Dear colleague,

For your isolated contact, two equal exposures give a mid-focus plane with zero axial curvature when their focus settings differ by

Δ = (4X₀/π) λ/NA² = 1.66 λ/NA²,

where X₀ = 1.303 is the first inflection point of the single-exposure response (sin X/X)², with X = πNA²z/(2λ). At a wavelength of 365 nm and NA = 0.50, Δ is 2420 nm. I derive this twice. The first route adds the pupil amplitudes and differentiates the resulting curve. The second adds intensities from pairs of pupil zones and does not use the closed form of that curve.

COMMON PREMISES AND CONVENTIONS

The image space is air with refractive index 1, λ is the vacuum wavelength and k = 2π/λ. NA and all focus distances refer to the image side. The coordinate z is the distance of the observed plane from best focus, and all intensities are taken on the optical axis of the contact image.

The contact is an opening small enough to act as a point. An oblique illuminating wave then changes its transmitted amplitude only by a constant phase. Every source point therefore gives the same image, and the sum over an incoherent source has the same normalised focus dependence as one source point. The result thus holds for conventional and off-axis illumination alike.

The point opening fills the circular pupil with uniform amplitude. Let ρ be the pupil radius divided by its edge value, so that a ray from ρ has direction sine NA ρ. Over a distance z its plane wave acquires the phase kz√(1 − NA²ρ²). The paraxial form of this phase is kz(1 − NA²ρ²/2). The first term is common to all rays and drops out of the intensity.

Put t = ρ². The normalised area element 2ρ dρ becomes dt, with t running from 0 to 1, and the remaining phase is −Yt, where

Y = πNA²z/λ = 2X.

The single-exposure response f is the axial intensity divided by its value at best focus.

The two exposures have their best foci at z = +Δ/2 and z = −Δ/2, and each carries half of the total dose. They occur at different times, so their energies add without interference. In the scaled coordinate y = πNA²z/λ, measured from mid-focus, and with the scaled half-separation

a = πNA²Δ/(2λ),

the combined response is

F(y) = ½[f(y − a) + f(y + a)].

The task is to find the smallest positive a for which F″(0) = 0.

FIRST ROUTE: ADD AMPLITUDES, THEN DIFFERENTIATE

The axial amplitude is

U(Y) = ∫₀¹ exp(−iYt) dt = exp(−iY/2) sin(Y/2)/(Y/2).

Its squared modulus is

f(Y) = [sin(Y/2)/(Y/2)]² = 2(1 − cos Y)/Y².

With X = Y/2 this is (sin X/X)². Since f is even, f″ is even too, and

F″(0) = ½[f″(−a) + f″(a)] = f″(a).

The combined curvature at mid-focus vanishes when mid-focus lies at a zero of the curvature of each single response.

To differentiate, write f = 2gY⁻² with g = 1 − cos Y, g′ = sin Y and g″ = cos Y. The product rule gives

f″ = 2[g″/Y² − 4g′/Y³ + 6g/Y⁴] = 2N(Y)/Y⁴,

N(Y) = Y² cos Y − 4Y sin Y + 6(1 − cos Y).

The condition is N(a) = 0. Two further derivatives locate its first root:

N′(Y) = (2 − Y²) sin Y − 2Y cos Y,

N″(Y) = −Y² cos Y.

Both N and N′ vanish at Y = 0. For 0 < Y < π/2 the second derivative is negative, so N′ and then N become negative. There is no root in this interval, and N(π/2) = 6 − 2π is negative.

Between π/2 and π the second derivative is positive, so N is convex. At the upper end N(π) = 12 − π² is positive. A convex function that is negative at one end of an interval and positive at the other crosses zero exactly once between them. The first positive root a₀ therefore lies between π/2 and π, and f″ changes sign there, which makes it an inflection point. Solving N(a₀) = 0 numerically gives

a₀ = 2.6062, X₀ = a₀/2 = 1.303.

The definition of a now returns the separation:

Δ = 2a₀λ/(πNA²) = 4X₀λ/(πNA²) = 1.66 λ/NA².

Each best focus is Δ/2 from mid-focus, so the factor 4 in the last form contains one factor 2 from the two sides and one from the definition of X.

The word "smallest" is needed in the condition: N(3π) = 12 − 9π² is negative, so N has another zero between π and 3π. It belongs to a larger separation.

SECOND ROUTE: ADD THE INTENSITY FROM PAIRS OF PUPIL ZONES

Start again from the uniform pupil, but expand the intensity before any amplitude integral is done. Two zones at t and t′ contribute the interference term cos[Y(t − t′)], so

f(Y) = ∫₀¹ ∫₀¹ cos[Y(t − t′)] dt dt′.

Group the pairs by their distance u = |t − t′|. For a given u the lower member can lie anywhere in a length 1 − u, and either t or t′ can be the lower one. The density of pairs is therefore 2(1 − u), and

f(Y) = 2∫₀¹ (1 − u) cos(uY) du.

Each u is one cosine fringe along the focus axis. Shifting the fringe by +a and by −a and averaging multiplies it by cos(ua):

½{cos[u(y − a)] + cos[u(y + a)]} = cos(ua) cos(uy).

The combined response is

F(y) = 2∫₀¹ (1 − u) cos(ua) cos(uy) du.

Double exposure thus acts as a filter cos(ua) on the focus fringes. Differentiating twice under the integral gives

F″(0) = −2M(a), M(a) = ∫₀¹ (1 − u)u² cos(ua) du.

The flat-focus condition is M(a) = 0: the fringes that the filter leaves positive and those that it reverses must carry equal and opposite curvature.

For a between 0 and π, the derivative

M′(a) = −∫₀¹ (1 − u)u³ sin(ua) du

is negative, because sin(ua) is positive for 0 < u < 1. Hence M decreases steadily from M(0) = 1/12. To find its sign at a = π, combine the points u = ½ − v and u = ½ + v:

M(π) = −2∫₀^½ v(¼ − v²) sin(πv) dv < 0.

There is exactly one root between 0 and π. It exceeds π/2, since for a ≤ π/2 the cosine is positive throughout 0 < u < 1 and M cannot vanish.

The root follows from a power series. Expanding the cosine and using ∫₀¹ (1 − u)u²ⁿ⁺² du = 1/[(2n + 3)(2n + 4)] gives

M(a) = Σₙ (−1)ⁿ a²ⁿ / [(2n)! (2n + 3)(2n + 4)], n = 0, 1, 2, …

For a ≤ π the terms alternate in sign and fall in size from n = 1 onward. Stopping after n = 10 therefore leaves a remainder no larger than the next term, which is at most 1.2 × 10⁻¹³. The truncated series vanishes at

a₀ = 2.6062,

and Δ = 2a₀λ/(πNA²) again gives 1.66 λ/NA².

This route also shows the shape around mid-focus. Let u₀ = π/(2a₀), the point inside 0 < u < 1 where cos(ua₀) changes from positive to negative. Because M(a₀) = 0, a constant may be subtracted from cos(uy) in the curvature integral:

F″(y) = −2∫₀¹ (1 − u)u² cos(ua₀) [cos(uy) − cos(u₀y)] du.

For 0 < y ≤ π, cos(uy) decreases with u. The bracket is positive below u₀ and negative above it, just as cos(ua₀) is. Their product is positive on both sides, so F″(y) is negative. By symmetry the same holds for negative y.

The combined response therefore has a single, flat-topped maximum within |z| ≤ λ/NA². If a is reduced below a₀, M is positive and mid-focus becomes a maximum with ordinary curvature. If a is raised above a₀ but not beyond π, M is negative and mid-focus becomes a local minimum.

The combined response F is plotted against the distance z from mid-focus for three separations Δ, at a wavelength of 365 nm and NA = 0.50. At Δ = λ/NA² it has a rounded peak at mid-focus, and at the flat-focus separation the top is flat. At Δ = 2λ/NA², where a = π, mid-focus lies in a dip between two maxima.

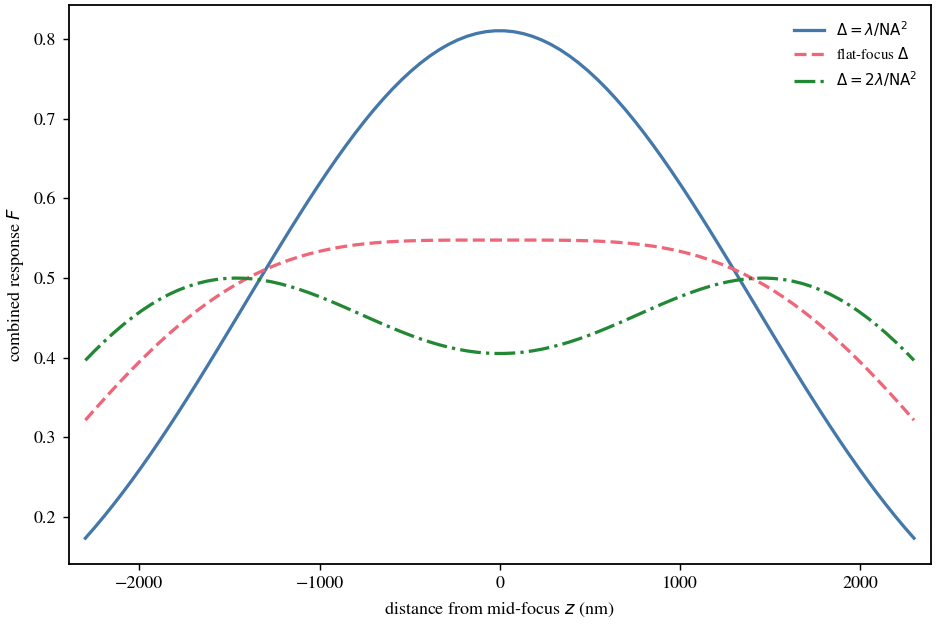

WHAT THE SETTING GIVES

For the wavelength and NA above, set the two focus positions at 1210 nm on either side of mid-focus. The response at mid-focus is

F(0) = f(a₀) = 0.548.

To deliver the same on-axis energy there as one exposure at best focus, the total dose must be 1.83 times the single-exposure dose, divided equally between the two exposures.

Take as a criterion that the on-axis energy may fall by 5 percent from its value at the centre of the focus range. Solving f(Y) = 1 − q for one exposure and F(y)/F(0) = 1 − q for two, where q is the permitted fractional fall, gives these full ranges:

One exposure: 727 nm
Two exposures: 2390 nm

The ratio is 3.29. The double-exposure limit lies within |y| ≤ π, where F has been shown to fall steadily on either side of mid-focus, so there is no earlier crossing of the limit.

WHAT EACH ROUTE ASSUMES

Both routes assume a point-like opening, an aberration-free circular pupil, scalar waves, the paraxial focus phase, air as the image medium, equal doses, and addition of the two exposure energies. Both concern the on-axis energy, not the printed width.

The first route also uses the closed amplitude integral. Uniform weight in t makes that integral a sine quotient, and the explicit function N follows from it. The inflection point is then a property of one measurable curve: the axial response of a single exposure.

The second route needs the pair density instead. Uniform weight makes this density 2(1 − u), but the method also accepts a real, non-negative and integrable pupil weight w(t). The density is then

P(u) = 2∫₀¹⁻ᵘ w(t)w(t + u) dt,

and the condition becomes ∫₀¹ P(u)u² cos(ua) du = 0. For a ≤ π/2 this integral is positive. Every such pupil therefore requires

Δ > λ/NA².

A central obscuration gives a direct example. If the pupil is uniform for b < t < 1 and dark below b, its phase span is reduced by the factor 1 − b. The response keeps the form (sin X/X)² with X replaced by (1 − b)X, and the flat-focus separation becomes Δ/(1 − b).

The paraxial premise can be tested at your NA. Keep the weight uniform in t, but restore the phase kz√(1 − NA²t). With s = √(1 − NA²t), c = √(1 − NA²), d = 1 − c and κ = kz, the amplitude is proportional to

∫꜀¹ s exp(iκs) ds,

where the lower limit is c. An antiderivative of the integrand is exp(iκs)(1/κ² − is/κ). Taking the squared modulus of the difference between its end values gives an intensity proportional to

J(κ) = 2/κ⁴ + (1 + c²)/κ² − 2[(1/κ⁴ + c/κ²) cos(κd) + (d/κ³) sin(κd)].

The two-exposure condition is again J″(κ) = 0. In the pair picture, J″ is a sum of terms −ss′(s − s′)² cos[κ(s − s′)], which increases with κ as long as κd ≤ π. The zero at κ₀ = 19.5 lies in that range and is therefore the first. Since the half-separation is κ₀/k, the full separation is

Δ = κ₀λ/π = 2260 nm.

This is 6.7 percent below the paraxial value. Within the scalar model with uniform weight in t, that difference is the full effect of the paraxial phase on your focus setting.